\section*{Source access resistance with filled surface traps}

\paragraph{Problem.}
The source access region of a model gallium nitride high-electron-mobility transistor is the ungated strip of two-dimensional electron gas between the source contact and the gate edge. It has length $L=1\,\mu\mathrm{m}$ and width $W=100\,\mu\mathrm{m}$ and carries the steady current $I=80\,\mathrm{mA}$. In a field $E$ along the strip its electrons drift with the speed
\begin{equation}\label{eq:law}
v=\frac{\mu E}{\left[1+(\mu E/v_s)^b\right]^{1/b}} .
\end{equation}
The assumed parameters are the low-field mobility $\mu=1500\,\mathrm{cm^2/(V\,s)}$, the saturation velocity $v_s=1.0 \times 10^{7}\,\mathrm{cm/s}$, the exponent $b=2$ and the sheet density $n_0=1.0 \times 10^{13}\,\mathrm{cm^{-2}}$ with the surface traps empty. When filled, the traps hold an assumed uniform sheet density $N_t=4.0 \times 10^{12}\,\mathrm{cm^{-2}}$ of electrons. Above its threshold $V_T$ the gated part of the transistor is taken to obey
\begin{equation}\label{eq:gate}
I=g_i\,(V_{GS}-V-V_T),
\end{equation}
independently of the drain voltage. Here $V_{GS}$ is the voltage between the gate and source terminals, $V$ is the drop across the strip, and $g_i=50\,\mathrm{mA/V}$ is an assumed intrinsic transconductance. All numerical results belong to this model.

\begin{enumerate}
\item[(a)] Find the low-field resistance and the limiting current of the strip with empty and with filled traps.
\item[(b)] Derive the static resistance $R=V/I$ and the differential resistance $r=dV/dI$, and evaluate them in both states at the given current.
\item[(c)] Find the terminal transconductance in both states at that current.
\item[(d)] The gate voltage is set to give that current with empty traps and is then held while the traps fill. Find the new current and transconductance.
\end{enumerate}

\subsection*{Solution to (a): the scales of the strip}

\paragraph{Signs and premises.}
The symbols $I$, $v$ and $E$ denote magnitudes, and $q$ is the elementary charge. Electrons move from the source towards the gate, so the gate end of the strip lies at the potential $V\ge0$ above the source; this is why $V$ is subtracted in Eq.~\eqref{eq:gate}. The temperature is fixed, the contact has no resistance, and no current leaks from the channel. The layer stack of the access region is neutral at every position and every bias. Within each state the trap occupancy is frozen, and a small signal is slow enough for the steady current--voltage relation to hold at each instant. Filling the traps leaves $\mu$, $v_s$, $b$, $g_i$ and $V_T$ unchanged. Under these premises the derivation holds for any $b>0$.

\paragraph{Where the traps enter.}
Let $\sigma$ be the uniform net fixed charge per unit area with empty traps, including the polarisation charges and ionised donors. Neutrality reads $\sigma-qn_0=0$ with empty traps and $\sigma-qN_t-qn=0$ with filled traps, where $n$ is the sheet density in the channel. Subtraction removes $\sigma$:
\begin{equation}\label{eq:density}
n=n_0-N_t=6.0 \times 10^{12}\,\mathrm{cm^{-2}},\qquad
\kappa\equiv\frac{n_0-N_t}{n_0}=0.60.
\end{equation}
Each trapped electron thus removes one electron from the channel. In the general formulas below, $n$ stands for $n_0$ in the empty state and for $\kappa n_0$ in the filled state.

\paragraph{Why the field is uniform.}
A uniform density drives no diffusion current, so
\begin{equation}\label{eq:current}
I=qnWv .
\end{equation}
The same current crosses every section, which makes $v$ uniform. With the reduced field $u=\mu E/v_s$, differentiation of Eq.~\eqref{eq:law} gives
\begin{equation}\label{eq:slope}
\frac{dv}{dE}=\frac{\mu}{(1+u^b)^{1+1/b}}>0 .
\end{equation}
The speed therefore rises monotonically from zero towards its limit $v_s$, and each speed in this range belongs to a single field. Uniform $v$ then implies uniform $E$, and $V=EL$.

\paragraph{Three scales, two of them independent.}
For $u\to0$ the speed tends to $\mu E$, and for $u\to\infty$ it tends to $v_s$. Inserted into Eq.~\eqref{eq:current}, these limits define the low-field resistance $R_0$ and the limiting current $I_a$, whose product is a voltage:
\begin{equation}\label{eq:scales}
R_0=\frac{L}{qn\mu W},\qquad I_a=qnWv_s,\qquad
V_c=R_0I_a=\frac{v_sL}{\mu}.
\end{equation}
The density cancels from $V_c$, so both trap states share this voltage. With empty traps the mobile charge per unit length has the magnitude
\begin{equation}
\begin{aligned}
qn_0W&=(1.602 \times 10^{-19}\,\mathrm{C})(1.0 \times 10^{13}\,\mathrm{cm^{-2}})(0.010\,\mathrm{cm})\\
&=1.602 \times 10^{-8}\,\mathrm{C/cm},
\end{aligned}
\end{equation}
and the scales are
\begin{equation}
\begin{aligned}
I_a&=(1.602 \times 10^{-8}\,\mathrm{C/cm})(1.0 \times 10^{7}\,\mathrm{cm/s})=160.2\,\mathrm{mA},\\
V_c&=\frac{(1.0 \times 10^{7}\,\mathrm{cm/s})(1.0 \times 10^{-4}\,\mathrm{cm})}{1500\,\mathrm{cm^2/(V\,s)}}=0.667\,\mathrm{V},\\
R_0&=V_c/I_a=4.16\,\Omega .
\end{aligned}
\end{equation}
Filling the traps multiplies $I_a$ by $\kappa$ and divides $R_0$ by $\kappa$, giving $I_a=96.1\,\mathrm{mA}$ and $R_0=6.94\,\Omega$.

\subsection*{Solution to (b): the two resistances}

\paragraph{Inverting the velocity law.}
Define $x=I/I_a$, which by Eq.~\eqref{eq:current} equals $v/v_s$, and note that $u=V/V_c$. Raising Eq.~\eqref{eq:law} to the power $b$ gives
\begin{equation}\label{eq:power}
x^b=\frac{u^b}{1+u^b},\qquad 1-x^b=\frac{1}{1+u^b}.
\end{equation}
The quotient of these two relations is $u^b=x^b/(1-x^b)$. Its positive root is the current--voltage relation of the strip,
\begin{equation}\label{eq:iv}
V=V_c\,\frac{x}{(1-x^b)^{1/b}},\qquad 0\le x<1 .
\end{equation}
Division by $I=xI_a$, with $V_c/I_a=R_0$, yields the static resistance
\begin{equation}\label{eq:static}
R=\frac{R_0}{\left[1-(I/I_a)^b\right]^{1/b}} .
\end{equation}

\paragraph{Where the extra power comes from.}
The frozen occupancy keeps $R_0$ and $I_a$ constant during differentiation. The product rule applied to Eq.~\eqref{eq:iv} gives
\begin{equation}
\begin{aligned}
\frac{d}{dx}\left[x(1-x^b)^{-1/b}\right]
&=(1-x^b)^{-1/b}+x^b(1-x^b)^{-1-1/b}\\
&=(1-x^b)^{-1-1/b},
\end{aligned}
\end{equation}
because over the common denominator the numerators $1-x^b$ and $x^b$ add to one. Hence
\begin{equation}\label{eq:diff}
r=\frac{R_0}{\left[1-(I/I_a)^b\right]^{1+1/b}} .
\end{equation}
By Eqs.~\eqref{eq:slope} and \eqref{eq:power}, this is $r=L/(qnW\,dv/dE)$, whereas $R=L/(qnW\,v/E)$. The differential resistance contains the slope of the velocity curve and the static resistance its chord. Their ratio $r/R=1/(1-x^b)$ exceeds one for $0<I<I_a$.

\paragraph{The numbers.}
With filled traps, $x=80\,\mathrm{mA}/96.1\,\mathrm{mA}=0.832$ and $1-x^b=0.307$. For $b=2$ the exponents in Eqs.~\eqref{eq:static} and \eqref{eq:diff} are $1/2$ and $3/2$, so
\begin{equation}
R=\frac{6.94\,\Omega}{(0.307)^{1/2}}=12.5\,\Omega,\qquad
r=\frac{6.94\,\Omega}{(0.307)^{3/2}}=40.7\,\Omega .
\end{equation}
The same steps for empty traps, together with $V=RI$ and $E=V/L$, complete the table for $I=80\,\mathrm{mA}$.
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Empty traps & Filled traps\\
\hline
$x$ & 0.499 & 0.832\\
$1-x^b$ & 0.751 & 0.307\\
$R_0$ ($\Omega$) & 4.16 & 6.94\\
$R$ ($\Omega$) & 4.80 & 12.5\\
$r$ ($\Omega$) & 6.40 & 40.7\\
$V$ (V) & 0.384 & 1.00\\
$E$ (kV/cm) & 3.84 & 10.0\\
\hline
\end{tabular}
\end{center}

\paragraph{How early the nonlinearity appears.}
The binomial series in $x^b$ gives
\begin{equation}
\frac{R}{R_0}=1+\frac{x^b}{b}+O(x^{2b}),\qquad
\frac{r}{R_0}=1+\frac{(b+1)\,x^b}{b}+O(x^{2b}).
\end{equation}
To leading order, the excess of $r$ over $R_0$ is $b+1$ times that of $R$. Setting $r=2R_0$ in Eq.~\eqref{eq:diff} locates the doubling point at
\begin{equation}
x=\left[1-2^{-b/(b+1)}\right]^{1/b}=0.608.
\end{equation}
At the given current the empty state lies below this point and the filled state above it.

\paragraph{The traps act twice.}
A lower density raises $R_0$, and at fixed current it also forces the remaining electrons to move faster. With the subscripts $e$ and $f$ for empty and filled traps, $x_f=x_e/\kappa$, and
\begin{equation}\label{eq:ratio}
\frac{r_f}{r_e}=\frac{1}{\kappa}
\left[\frac{1-x_e^b}{1-(x_e/\kappa)^b}\right]^{1+1/b}
=1.67\times3.82=6.36.
\end{equation}
The first factor is the change in $R_0$; the second, which is the larger here, comes from the approach to velocity saturation. Reducing the mobility by the factor $\kappa$ at the unchanged density $n_0$ would produce the same $R_0$ but leave $I_a$ and $x$ unchanged. It would give $r=10.7\,\Omega$ instead of $40.7\,\Omega$. A value of $R_0$ therefore does not determine the resistance at the operating current.

The two trap states differ only by the factor $1/\kappa=1.67$ at small current, but they draw apart as the filled strip nears its limiting current of 96.1 mA, with $r$ rising faster than $R$. The figure shows both resistances against $I$ on a logarithmic resistance axis, for $b=2$ and $\kappa=0.60$. At the marked current of 80 mA, filling the traps multiplies $R$ by 2.60 and $r$ by 6.36.

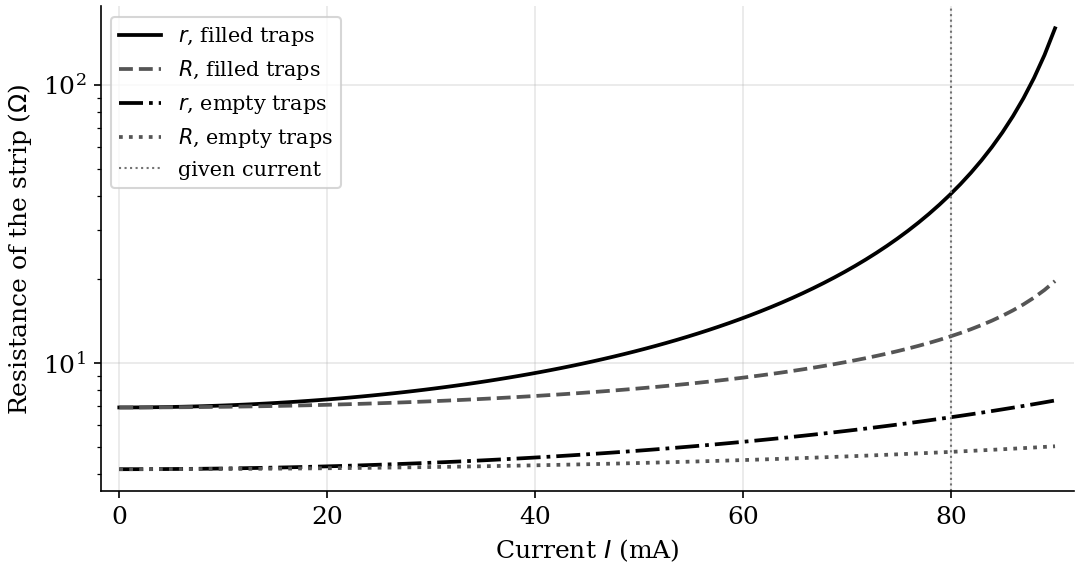

\paragraph{What is held fixed matters.}
At fixed voltage across the strip, $u=V/V_c$ is the same in both states, and by Eq.~\eqref{eq:power} so is $x$. The current then falls by the factor $\kappa$, and both $R$ and $r$ rise by $1/\kappa$. The second factor in Eq.~\eqref{eq:ratio} belongs to the comparison at equal current.

\paragraph{The ceiling on the trapped charge.}
Both resistances diverge as $I\to I_a$, and Eq.~\eqref{eq:power} has no solution at finite field for $I\ge I_a$. A neutral strip can carry a prescribed current provided that $q(n_0-N_t)Wv_s>I$, that is,
\begin{equation}
N_t<n_0-\frac{I}{qWv_s}=5.01 \times 10^{12}\,\mathrm{cm^{-2}} .
\end{equation}
The assumed trapped density is 79.9\,\% of this bound, so the filled state lies within the range of Eq.~\eqref{eq:iv}.

\subsection*{Solution to (c): the transconductance}

\paragraph{Which resistance the gate signal meets.}
Write $U=V_{GS}-V_T$ for the gate overdrive at the terminals. Equation~\eqref{eq:gate} becomes
\begin{equation}\label{eq:load}
U=\frac{I}{g_i}+V(I).
\end{equation}
Differentiation gives $dU/dI=1/g_i+r$, while division by the current gives $U/I=1/g_i+R$. The terminal transconductance $g_m=dI/dV_{GS}$ and the chord $I/U$ are thus
\begin{equation}\label{eq:gm}
g_m=\frac{g_i}{1+g_ir},\qquad \frac{I}{U}=\frac{g_i}{1+g_iR}.
\end{equation}
The static resistance fixes the bias needed for a given current, and the differential resistance fixes the response to a small change of that bias.

\paragraph{The numbers.}
The dimensionless product $g_ir$ is 0.320 with empty traps and 2.03 with filled traps. Therefore
\begin{equation}
\begin{aligned}
g_{m,e}&=\frac{50\,\mathrm{mA/V}}{1+0.320}=37.9\,\mathrm{mA/V},\\
g_{m,f}&=\frac{50\,\mathrm{mA/V}}{1+2.03}=16.5\,\mathrm{mA/V}.
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:load}, the overdrives that sustain the given current are $U_e=1.98\,\mathrm{V}$ and $U_f=2.60\,\mathrm{V}$. Putting $R$ in place of $r$ for the filled state would return the chord, $30.8\,\mathrm{mA/V}$, which is 1.87 times the transconductance.

\subsection*{Solution to (d): filling the traps at fixed gate voltage}

\paragraph{One root, bracketed in advance.}
Let $I_{a,f}$ be the limiting current with filled traps and $I_1=x_1I_{a,f}$ the new current. Equations~\eqref{eq:iv} and \eqref{eq:load} require
\begin{equation}\label{eq:root}
\frac{I_{a,f}}{g_i}\,x_1+V_c\,\frac{x_1}{(1-x_1^b)^{1/b}}=U_e .
\end{equation}
The left side increases monotonically from zero to infinity on $0\le x_1<1$, so there is one root. At the trial current $\kappa I$, the strip drops the same voltage as it did with empty traps at $I$, while the gated part needs less; the left side is then below $U_e$. At the trial current $I$, the gated part needs the same voltage as before and the strip needs more; the left side is then above $U_e$. Hence $\kappa I<I_1<I$.

\paragraph{The new operating point.}
With $I_{a,f}/g_i=1.92\,\mathrm{V}$, $V_c=0.667\,\mathrm{V}$ and $U_e=1.98\,\mathrm{V}$, numerical solution of Eq.~\eqref{eq:root} gives $x_1=0.696$. Equations~\eqref{eq:diff} and \eqref{eq:gm} then yield
\begin{equation}
I_1=66.9\,\mathrm{mA},\qquad
r=18.7\,\Omega,\qquad
g_m=25.8\,\mathrm{mA/V}.
\end{equation}
The overdrive divides into $1.34\,\mathrm{V}$ for the gated part and $0.646\,\mathrm{V}$ across the strip. Since $I_1>\kappa I$, we have $x_1>x_e$: the electrons in the strip move closer to their saturation velocity although the current has fallen. In this model, a loss of 40\,\% of the access-region electrons at fixed gate voltage lowers the current by 16.4\,\% and the transconductance by the larger fraction of 31.8\,\%.